Spin–orbit correction to Racah's term energies: the triplets of f²

1. The decomposition

Two premises are made.
(a) N electrons occupy one f shell (l = 3) with a common radial function. Other configurations are left out.
(b) Apart from a constant, the Hamiltonian within the shell is the Coulomb repulsion, which does not act on spin.

We keep (a) and drop (b). Angular momenta are in units of ħ, and energies are quoted as wavenumbers.

The Slater integral Fᵏ is the radial mean of (e²/4πε₀) rᵏ/r′ᵏ⁺¹, where r is the smaller and r′ the larger of two electron radii. Set F₀ = F⁰, F₂ = F²/225, F₄ = F⁴/33² and F₆ = 25F⁶/429². Superscripts on E and F are labels. Racah's decomposition of the repulsion is

E = e₀E⁰ + e₁E¹ + e₂E² + e₃E³,  (1)

E⁰ = F₀ − 10F₂ − 33F₄ − 286F₆,
E¹ = (70F₂ + 231F₄ + 2002F₆)/9,
E² = (F₂ − 3F₄ + 7F₆)/9,
E³ = (5F₂ + 6F₄ − 91F₆)/3.

Here e₀ = N(N − 1)/2 and e₁ = 9(N − v)/2 + v(v + 2)/4 − S(S + 1), with v the seniority. For the highest spin, S = N/2 with N ≤ 7,

e₁ = e₂ = 0,  e₃ = 36g − (3/2)L(L + 1),

where g = (u₁² + u₁u₂ + u₂² + 5u₁ + 4u₂)/12 is the Casimir eigenvalue of the representation (u₁u₂) of the group G₂. In f², ³F belongs to (10), with g = 1/2. The terms ³P and ³H belong to (11), with g = 1.

2. Where premise (b) enters

Under (b) the Hamiltonian commutes with L and S separately. In f², antisymmetry pairs even L with S = 0 and odd L with S = 1, and each term occurs once. Each term is therefore an eigenspace, and its energy is the diagonal Coulomb element. This step needs (b). In 3j and 6j symbols the element is

E(L) = 49(−1)ᴸ Σₖ (3 k 3; 0 0 0)² {3 3 L; 3 3 k} Fᵏ,  k = 0, 2, 4, 6.  (2)

Rewritten in the form (1), it gives

E(³H) = E⁰ − 9E³
E(³F) = E⁰
E(³P) = E⁰ + 33E³
E(¹S) = E⁰ + 9E¹
E(¹D) = E⁰ + 2E¹ + 286E² − 11E³
E(¹G) = E⁰ + 2E¹ − 260E² − 4E³
E(¹I) = E⁰ + 2E¹ + 70E² + 7E³.

Both triplet intervals are multiples of E³. For any radial function with E³ ≠ 0,

R = [E(³P) − E(³F)]/[E(³F) − E(³H)] = 33/9 = 11/3.  (3)

We seek the correction to this ratio.

3. Dropping (b): first order

Add the one-electron spin–orbit interaction, with a single constant ζ for the shell. With the vectors A = l₁ − l₂ and B = s₁ − s₂,

W = ζ(l₁·s₁ + l₂·s₂) = (ζ/2) L·S + V,  V = (ζ/2) A·B.  (4)

W conserves the total angular momentum J. The operator B is odd under exchange of the two spins, so V has elements between a singlet and a triplet and none between states of equal S. The first-order shift of a triplet level thus comes from L·S:

ε₁ = (ζ/4)[J(J + 1) − L(L + 1) − 2].  (5)

For J = L − 1, L, L + 1 this equals −(L + 1)ζ/2, −ζ/2 and Lζ/2.

Define the energy of a split term as its barycentre, the mean of its levels with weights 2J + 1. The weighted sum of (5) is proportional to

−(2L − 1)(L + 1) − (2L + 1) + (2L + 3)L = 0.

So the barycentres obey (1) and (3) through first order in ζ. Their first correction comes from V in second order.

4. The singlet–triplet elements

A singlet has even J = L. The triplets with the same J have L = J − 1 or L = J + 1. Write the squares of their elements of V with the singlet as ζ²w₋ and ζ²w₊. Two sum rules fix both.

Let |0⟩ be the spin singlet. The states |a⟩ = Bₐ|0⟩, a = x, y, z, are orthonormal triplet states, with ⟨a|S_c|b⟩ = −iε_abc. Repeated indices are summed.

First take the mean of V² in the singlet. It is (ζ²/4)⟨A²⟩, and A² = 2l₁² + 2l₂² − L² = 48 − L². Hence

w₋ + w₊ = [48 − J(J + 1)]/4.  (6)

Next take the mean of V(L·S)V. The relations A × A = iL and [A_a, L_c] = iε_acd A_d give

−iε_abc A_a L_c A_b = L² − 2A².

In the two triplets L·S equals J − 1 and −(J + 2). Hence

(J − 1)w₋ − (J + 2)w₊ = [3J(J + 1) − 96]/4.  (7)

Solving (6) and (7),

w₋ = J(49 − J²)/[4(2J + 1)],
w₊ = (J + 1)[49 − (J + 1)²]/[4(2J + 1)].  (8)

The levels ³P₁, ³F₃ and ³H₅ have no singlet partner, so (5) is their whole shift.

5. Second order

For each of the other six levels let Δ be the Coulomb energy of the singlet partner minus that of the triplet. For nonzero Δ and E³, perturbation theory gives

ε₂ = −ζ²w/Δ.  (9)

Level | partner | w | Δ
³H₄ | ¹G | 10/3 | 2E¹ − 260E² + 5E³
³H₆ | ¹I | 3/2 | 2E¹ + 70E² + 16E³
³F₂ | ¹D | 6 | 2E¹ + 286E² − 11E³
³F₄ | ¹G | 11/3 | 2E¹ − 260E² − 4E³
³P₀ | ¹S | 12 | 9E¹ − 33E³
³P₂ | ¹D | 9/2 | 2E¹ + 286E² − 44E³

Averaging with the weights (2J + 1)/[3(2L + 1)] gives the barycentre shifts

δH = −ζ²[(10/11)/Δ(³H₄) + (13/22)/Δ(³H₆)],
δF = −ζ²[(10/7)/Δ(³F₂) + (11/7)/Δ(³F₄)],
δP = −ζ²[(4/3)/Δ(³P₀) + (5/2)/Δ(³P₂)].  (10)

The parameters E¹ and E², absent from the triplet energies under (b), now enter through the denominators.

Insert the shifts in (3) and expand. To order ζ², R = 11/3 + δR with δR = (3δP − 14δF + 11δH)/(27E³), that is

δR = [ζ²/(27E³)] × [22/Δ(³F₄) + 20/Δ(³F₂) − 10/Δ(³H₄) − (13/2)/Δ(³H₆) − 4/Δ(³P₀) − (15/2)/Δ(³P₂)].  (11)

This is the leading term of an expansion in ζ, under premise (a) and with W of the form (4).

The same elements give the levels to all orders in ζ. For each even J, form the matrix with the Coulomb energies on the diagonal, add (5) for the triplets, and put ζ√w between each triplet and the singlet. The phases of the triplet states are chosen to make these elements positive. The blocks are 2 × 2 for J = 0 and 6, and 3 × 3 for J = 2 and 4.

As a check, set the Coulomb energies to zero. Both 3 × 3 blocks then have the eigenvalues −4ζ, −ζ/2 and 3ζ. These are the pair sums of the one-electron energies −2ζ (j = 5/2) and 3ζ/2 (j = 7/2).

6. Size for a model of Pr³⁺

Model the 4f² shell with the assumed values F₂ = 300 cm⁻¹, F₄ = 45 cm⁻¹, F₆ = 4.5 cm⁻¹ and ζ = 750 cm⁻¹. All numbers below belong to this model.

The Racah parameters are E¹ = 4489 cm⁻¹, E² = 21.8 cm⁻¹ and E³ = 453.5 cm⁻¹. Under (b), ³F lies 4081.5 cm⁻¹ above ³H, and ³P lies 14965.5 cm⁻¹ above ³F. The first-order splitting of ³H spans 11ζ/2 = 4125.0 cm⁻¹, more than the lower of these intervals, although it leaves the barycentre in place.

The table gives the level shifts in cm⁻¹. Its last column is the eigenvalue of the block minus the Coulomb energy and ε₁. Each eigenvalue is named after the term it joins as ζ → 0.

Level | Δ | ε₁ | ε₂ | all orders beyond ε₁
³H₄ | 5569.5 | -2250.0 | -336.7 | -240.6
³H₆ | 17763.0 | 1875.0 | -47.5 | -52.9
³F₂ | 10234.5 | -1500.0 | -329.8 | -284.3
³F₄ | 1488.0 | 1125.0 | -1386.1 | -1143.6
³P₀ | 25438.5 | -750.0 | -265.3 | -255.3
³P₂ | -4731.0 | 375.0 | 535.0 | 470.4

V pushes ³P₂ up because ¹D lies below ³P. It pushes the other five levels down. The barycentre shifts and the ratio follow:

Quantity | order ζ² | all orders
δH (cm⁻¹) | -110.5 | -86.5
δF (cm⁻¹) | -672.6 | -557.8
δP (cm⁻¹) | 267.8 | 233.0
R | 4.40 | 4.36

The level ³F₄ has the smallest gap |Δ|, and its term supplies 92% of δR in (11). Its coupling to ¹G is comparable with that gap, ζ√w/Δ = 0.97. Second order overstates the size of all three barycentre shifts, that of ³F by 21%.

Dropping (b) raises R above 11/3 by 20% at order ζ² and by 19% to all orders. No change of the radial integrals in (1) reproduces this, since (3) is independent of them. Read through (1), the all-order barycentres yield two different values of E³: 401.1 cm⁻¹ from the ³H–³F interval and 477.5 cm⁻¹ from the ³F–³P interval. They lie on either side of the model's value, 453.5 cm⁻¹.

A crossing of the order-ζ² and all-order curves of R against ζ, a little below the model's ζ = 750 cm⁻¹, explains why the two ratios agree better there than the barycentre shifts do. With F₂, F₄ and F₆ held at the model's values, both curves rise quadratically from 11/3. The all-order ratio lies slightly above the second-order one before the crossing and falls increasingly below it afterwards.

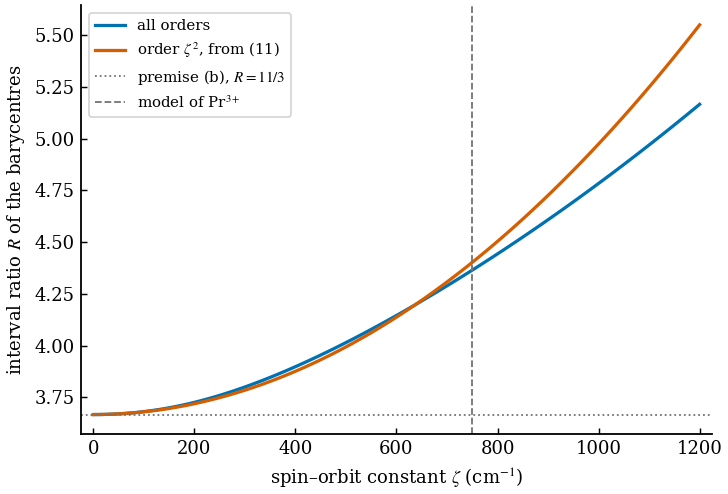

